\section*{Activation energy from an isochronal loss peak}

\textbf{Conventions.} The field varies as $e^{i\omega t}$ with $\omega=2\pi f$, and the relative permittivity is $\varepsilon=\varepsilon'-i\varepsilon''$. An isochronal curve shows the loss against $1/T$ at fixed $\omega$. $T$ is the absolute temperature, $k$ the Boltzmann constant and $\ln$ the natural logarithm. The step $\Delta\varepsilon$ is the low-frequency minus the high-frequency limit of $\varepsilon'$ for the relaxation considered. Conduction and other loss processes are taken to be absent. Every relaxation time has the form
\begin{equation}
\tau=\tau_0\,e^{E/kT},\qquad E>0,
\end{equation}
with $E$ and $\tau_0$ independent of $T$. In Problems 1 to 5 the step $\Delta\varepsilon$ is also independent of $T$.

\subsection*{Problem 1: The shape of the peak (4 marks)}

A dielectric has a single relaxation time, so that $\varepsilon=\varepsilon_\infty+\Delta\varepsilon/(1+i\omega\tau)$ with real $\varepsilon_\infty$. Write the loss as a function of $1/T$ and find its maximum.

\textbf{Solution.} Multiplying numerator and denominator by $1-i\omega\tau$ gives the loss
\begin{equation}
\varepsilon''=\Delta\varepsilon\,\frac{\omega\tau}{1+\omega^2\tau^2}.
\end{equation}
Set $y=\ln(\omega\tau)$. Division of numerator and denominator by $e^{y}$ turns the fraction into $1/(e^{-y}+e^{y})$, hence
\begin{equation}
\varepsilon''=\frac{\Delta\varepsilon}{2\cosh y},\qquad
y=\ln(\omega\tau_0)+\frac{E}{kT}.
\end{equation}
The variable $y$ is linear in $1/T$ with slope $E/k$. Since $\cosh y$ has its minimum at $y=0$, the loss has its maximum $\Delta\varepsilon/2$ where $\omega\tau=1$, that is at
\begin{equation}
\frac{1}{T_{\max}}=-\frac{k}{E}\ln(\omega\tau_0).
\end{equation}
This is a positive temperature if $\omega\tau_0<1$. Because $\cosh y$ is even, the peak is symmetric when it is drawn against $1/T$.

\subsection*{Problem 2: The width for a single time (4 marks)}

Find the full width $W$ of the peak of Problem 1 at half its height, measured in $1/T$, and solve for $E$.

\textbf{Solution.} Half height means $\cosh y=2$. The two solutions are $y=\pm\operatorname{arccosh}2=\pm\ln(2+\sqrt3)$. Their distance in $y$ is $2\operatorname{arccosh}2$, and division by the slope $E/k$ gives
\begin{equation}
W=\frac{1}{T_<}-\frac{1}{T_>}=2\operatorname{arccosh}(2)\,\frac{k}{E},
\end{equation}
where $T_<$ and $T_>$ are the lower and the upper half-height temperature. The numerical factor $2\operatorname{arccosh}2$ equals 2.634. Solved for the energy,
\begin{equation}
E=2\operatorname{arccosh}(2)\,k\,\frac{T_<T_>}{T_>-T_<}.
\end{equation}
Both half-height points lie at positive $1/T$ if $y$ at $1/T=0$ is below $-\ln(2+\sqrt3)$. As $(2+\sqrt3)(2-\sqrt3)=1$, this condition is $\omega\tau_0<2-\sqrt3$.

\subsection*{Problem 3: The shift of the peak with frequency (5 marks)}

The dielectric now has several relaxation times $\tau_j=\tau_{0j}e^{E/kT}$ with a common $E$. Time $j$ carries the share $g_j\ge 0$ of the step, with $\sum_j g_j=1$, and the shares do not depend on $T$. Show how the peak moves when the frequency is changed.

\textbf{Solution.} Choose any fixed reference time $t_0$ and define
\begin{equation}
z=\ln(\omega t_0)+\frac{E}{kT}.
\end{equation}
Then $\ln(\omega\tau_j)=z+\ln(\tau_{0j}/t_0)$, and the sum of the single-time losses is
\begin{equation}
\varepsilon''=\Delta\varepsilon\,\Phi(z),\qquad
\Phi(z)=\sum_j\frac{g_j}{2\cosh\!\left[z+\ln(\tau_{0j}/t_0)\right]}.
\end{equation}
Frequency and temperature enter through $z$ alone. Let $\Phi$ have its maximum at $z^*$. At every frequency the peak then obeys
\begin{equation}
\ln(\omega t_0)+\frac{E}{kT_{\max}}=z^*,
\end{equation}
provided that this gives a positive $T_{\max}$. The right side does not depend on $\omega$, so differentiation yields
\begin{equation}
\frac{d\ln\omega}{d(1/T_{\max})}=-\frac{E}{k}.
\end{equation}
For peaks at $T_1$ and $T_2$, recorded at the frequencies $f_1$ and $f_2$, this integrates to
\begin{equation}
E=\frac{k\ln(f_2/f_1)}{1/T_1-1/T_2}.
\end{equation}
A higher frequency therefore places the peak at a higher temperature. The shares $g_j$ have dropped out.

\subsection*{Problem 4: The area under the peak (7 marks)}

For the dielectric of Problem 3, calculate the area
\begin{equation}
A=\int_0^\infty\varepsilon''\,d(1/T)
\end{equation}
and show under which condition it yields $E$ without knowledge of the distribution.

\textbf{Solution.} Take time $j$ first. With $y=\ln(\omega\tau_j)$ one has $d(1/T)=(k/E)\,dy$, and $y$ runs from $\ln(\omega\tau_{0j})$ to infinity. The function $\arctan e^y$ has the derivative
\begin{equation}
\frac{e^y}{1+e^{2y}}=\frac{1}{2\cosh y},
\end{equation}
so that
\begin{equation}
\int_{\ln(\omega\tau_{0j})}^{\infty}\frac{dy}{2\cosh y}
=\frac{\pi}{2}-\arctan(\omega\tau_{0j}).
\end{equation}
Summation with the shares $g_j$ gives
\begin{equation}
A=\frac{\pi k\,\Delta\varepsilon}{2E}\,(1-\delta),\qquad
\delta=\frac{2}{\pi}\sum_j g_j\arctan(\omega\tau_{0j}).
\end{equation}
The deficit $\delta$ comes from the lower limit: infinite temperature corresponds to $\omega\tau_j=\omega\tau_{0j}$ and not to zero. For positive $x$ one has $0<\arctan x<x$. If $\tau_{0,\max}$ is the largest of the prefactors, then
\begin{equation}
0<\delta<\frac{2}{\pi}\,\omega\tau_{0,\max}.
\end{equation}
In the limit $\omega\tau_{0,\max}\to0$ the distribution drops out, and
\begin{equation}
\int_0^\infty\varepsilon''\,d(1/T)=\frac{\pi k\,\Delta\varepsilon}{2E},
\qquad E=\frac{\pi k\,\Delta\varepsilon}{2A}.
\end{equation}
For a continuous distribution the sum over $j$ becomes an integral. The integrand is nowhere negative, so the order of the two integrations may be exchanged and the same result follows.

\subsection*{Problem 5: What a distribution does to the width (8 marks)}

Two times with equal shares have the prefactors $t_0e^{s}$ and $t_0e^{-s}$, with $s>0$. Write $c=\cosh s$ and let $c^2\le2$. Find the height and the half-height width of the peak. What does the width formula of Problem 2 give for $E$?

\textbf{Solution.} With $C=\cosh z$, the addition theorems give
\begin{equation}
\cosh(z+s)+\cosh(z-s)=2Cc,\qquad
\cosh(z+s)\cosh(z-s)=C^2+c^2-1.
\end{equation}
The function of Problem 3 becomes
\begin{equation}
\Phi=\frac14\left[\frac{1}{\cosh(z+s)}+\frac{1}{\cosh(z-s)}\right]
=\frac{cC}{2(C^2+c^2-1)}.
\end{equation}
Its derivative with respect to $C$ has the sign of $c^2-1-C^2$. For $c^2\le2$ this is negative at all $C>1$, so there is one maximum, at $z=0$, where $C=1$ and $\Phi=1/(2c)$. Half of this height is reached where
\begin{equation}
C^2-2c^2C+c^2-1=0.
\end{equation}
The product of the two roots is $c^2-1\le1$, and the larger root exceeds 1. The smaller root is therefore below 1 and belongs to no real $z$. The larger root is
\begin{equation}
C_h=c^2+\sqrt{c^4-c^2+1}.
\end{equation}
If both half-height points lie at positive $1/T$, the width is
\begin{equation}
W=2\operatorname{arccosh}(C_h)\,\frac{k}{E}.
\end{equation}
For $c=1$ one recovers $C_h=2$. For $c>1$ both terms of $C_h$ exceed 1, hence $C_h>2$ and the peak is wider than that of a single time. The formula of Problem 2 then returns
\begin{equation}
E_W=E\,\frac{\operatorname{arccosh}2}{\operatorname{arccosh}C_h}<E,
\end{equation}
while the shift and the area still give $E$, the area in the limit of Problem 4. If $E$ is known from one of these, the width reveals the splitting. With $C_h=\cosh(WE/2k)$, the quadratic equation solved for $c^2$ reads
\begin{equation}
c^2=\frac{C_h^2-1}{2C_h-1}.
\end{equation}

\subsection*{Problem 6: Rare-earth--interstitial dipoles in fluorite (8 marks)}

In a model of doped CaF$_2$, a fraction $x_d$ of the Ca sites holds a trivalent rare-earth ion with the effective charge $+q$, where $q$ is the elementary charge. Each ion is accompanied by one fluoride interstitial of effective charge $-q$, at the distance $a/2$ along one of the six cube-axis directions, where $a$ is the lattice constant. The charges are treated as points. The dipoles do not interact, and each experiences the macroscopic field $F$, which is weak. The interstitial jumps from its site to each of the four sites in perpendicular directions at the rate $w=w_0e^{-E/kT}$, with constant $w_0$. Find the dielectric step and the relaxation time, and adapt the area rule.

\textbf{Solution.} \emph{Step.} The dipole moment is $p=qa/2$. Let $F$ point along a cube axis and put $x=pF/kT$. Of the six orientations, one has the energy $-pF$, one $+pF$, and four have zero energy. The Boltzmann average of the moment along the field is
\begin{equation}
\langle p_F\rangle=p\,\frac{e^{x}-e^{-x}}{4+e^{x}+e^{-x}}
=p\,\frac{\sinh x}{2+\cosh x}\;\to\;\frac{p^2F}{3kT}
\end{equation}
to first order in $F$. The fluorite cell has four Ca sites, so the dipole density is $n=4x_d/a^3$. Equating $n\langle p_F\rangle$ with $\varepsilon_0\Delta\varepsilon F$ gives
\begin{equation}
\Delta\varepsilon=\frac{K}{T},\qquad
K=\frac{np^2}{3\varepsilon_0k}=\frac{x_d\,q^2}{3\varepsilon_0k\,a}.
\end{equation}

\emph{Time.} After removal of the field, let $N_+$ and $N_-$ be the populations of the two orientations along the former field axis. Each loses $4wN_\pm$ per unit time, and both gain the same amount from the four perpendicular orientations. The gains cancel in the difference:
\begin{equation}
\frac{d}{dt}(N_+-N_-)=-4w\,(N_+-N_-).
\end{equation}
The polarisation decays exponentially with
\begin{equation}
\tau=\frac{1}{4w}=\frac{1}{4w_0}\,e^{E/kT}.
\end{equation}
The activation energy of the loss peak is thus the jump barrier, and $\tau_0=1/(4w_0)$.

\emph{Area rule.} The step now varies as $1/T$, which violates the premise of a constant $\Delta\varepsilon$. The product $T\varepsilon''=K\,\Phi(z)$ restores it, because $K$ is constant. All results of Problems 1 to 5 hold for the curve of $T\varepsilon''$ against $1/T$ with $K$ in place of $\Delta\varepsilon$. In particular, for $\omega\tau_{0,\max}\to0$,
\begin{equation}
B=\int_0^\infty T\varepsilon''\,d(1/T)=\frac{\pi kK}{2E}.
\end{equation}
The area $B$ is a pure number, since $K$ is a temperature.

\subsection*{Problem 7: Evaluation of a capacitor with a CaF$_2$ insulator (9 marks)}

A thin-film capacitor has a CaF$_2$ insulator that follows the model of Problem 6, with an assumed dopant fraction $x_d=$ 0.001. The lattice constant is $a=$ 5.466 \AA{} (compiled value, M.~R{\aa}sander 2015). The following readings are made up for the exercise and refer to curves of $T\varepsilon''$ against $1/T$.
\begin{itemize}
\item At $f_1=$ 1000 Hz the maximum lies at $T_1=$ 205.7 K, and the half-height points lie at $T_<=$ 192.4 K and $T_>=$ 220.9 K.
\item The area of this peak over all positive $1/T$ is $B=$ 0.0433.
\item At $f_2=$ 100000 Hz the maximum lies at $T_2=$ 258.4 K.
\end{itemize}
Determine $E$ from the area, from the shift and from the width. Interpret the difference with the two-time model of Problem 5, in which two equally common kinds of dipole differ in $w_0$.

\textbf{Solution.} \emph{Area.} Problem 6 gives $K=$ 128 K for the model, and therefore
\begin{equation}
E_B=\frac{\pi kK}{2B},
\end{equation}
which is 0.400 eV. This value rests on the assumed $x_d$, to which it is proportional.

\emph{Shift.} The two peak temperatures give
\begin{equation}
E_S=\frac{k\ln(f_2/f_1)}{1/T_1-1/T_2},
\end{equation}
which is 0.400 eV. This value needs neither $x_d$ nor $a$. It agrees with $E_B$ to within one percent, so the readings are consistent with the assumed dipole content.

\emph{Width.} The half-height points give $W=1/T_<-1/T_>=$ 6.71 × 10⁻⁴ K$^{-1}$. The single-time formula of Problem 2 yields $E_W=$ 0.338 eV. This is smaller than the other two values, as Problem 5 predicts for a distribution of times.

\emph{Splitting.} The midpoint of the half-height points in $1/T$ agrees with $1/T_1$ to within one part in a thousand, in accordance with the symmetric peak of two equal shares. With $E=E_S$ one finds $C_h=\cosh(WE_S/2k)=$ 2.48, and Problem 5 gives $c^2=$ 1.30. This satisfies $c^2\le2$, as the solution requires. The ratio of the two relaxation times is $e^{2s}=$ 2.85. The predicted maximum of $T\varepsilon''$ is $K/(2c)=$ 56.2 K, so the loss at $T_1$ is $\varepsilon''=$ 0.273.

How much does the splitting widen the peak? The plot shows $T\varepsilon''$ at $f_1=$ 1000 Hz, divided by its maximum, against the inverse temperature for the two times found here and for a single time, both with $E=E_S=$ 0.400 eV and the maximum at $T_1=$ 205.7 K. The two-time curve meets the half-height readings, whereas the single-time curve has only 0.846 of that width.

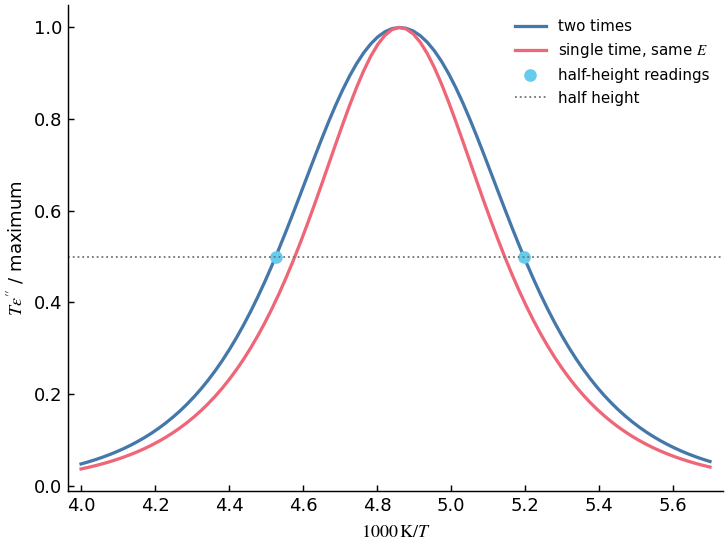

\emph{Check of the limit.} The maximum at $z=0$ fixes the geometric mean $t_0$ of the two prefactors through
\begin{equation}
2\pi f_1t_0=e^{-E_S/kT_1},
\end{equation}
so that $t_0=$ 2.49 × 10⁻¹⁴ s. The larger prefactor is $t_0e^{s}$, and the bound of Problem 4 becomes
\begin{equation}
\delta<\frac{2}{\pi}\,e^{\,s-E_S/kT_1},
\end{equation}
which is 1.7 × 10⁻¹⁰. The use of the limiting area rule thus changes $E_B$ by less than one part in a million.

\textbf{Result.} Within the model the jump barrier is $E=$ 0.400 eV. The area and the shift both return it, whereas the width read as that of a single time gives the fraction 0.846 of it.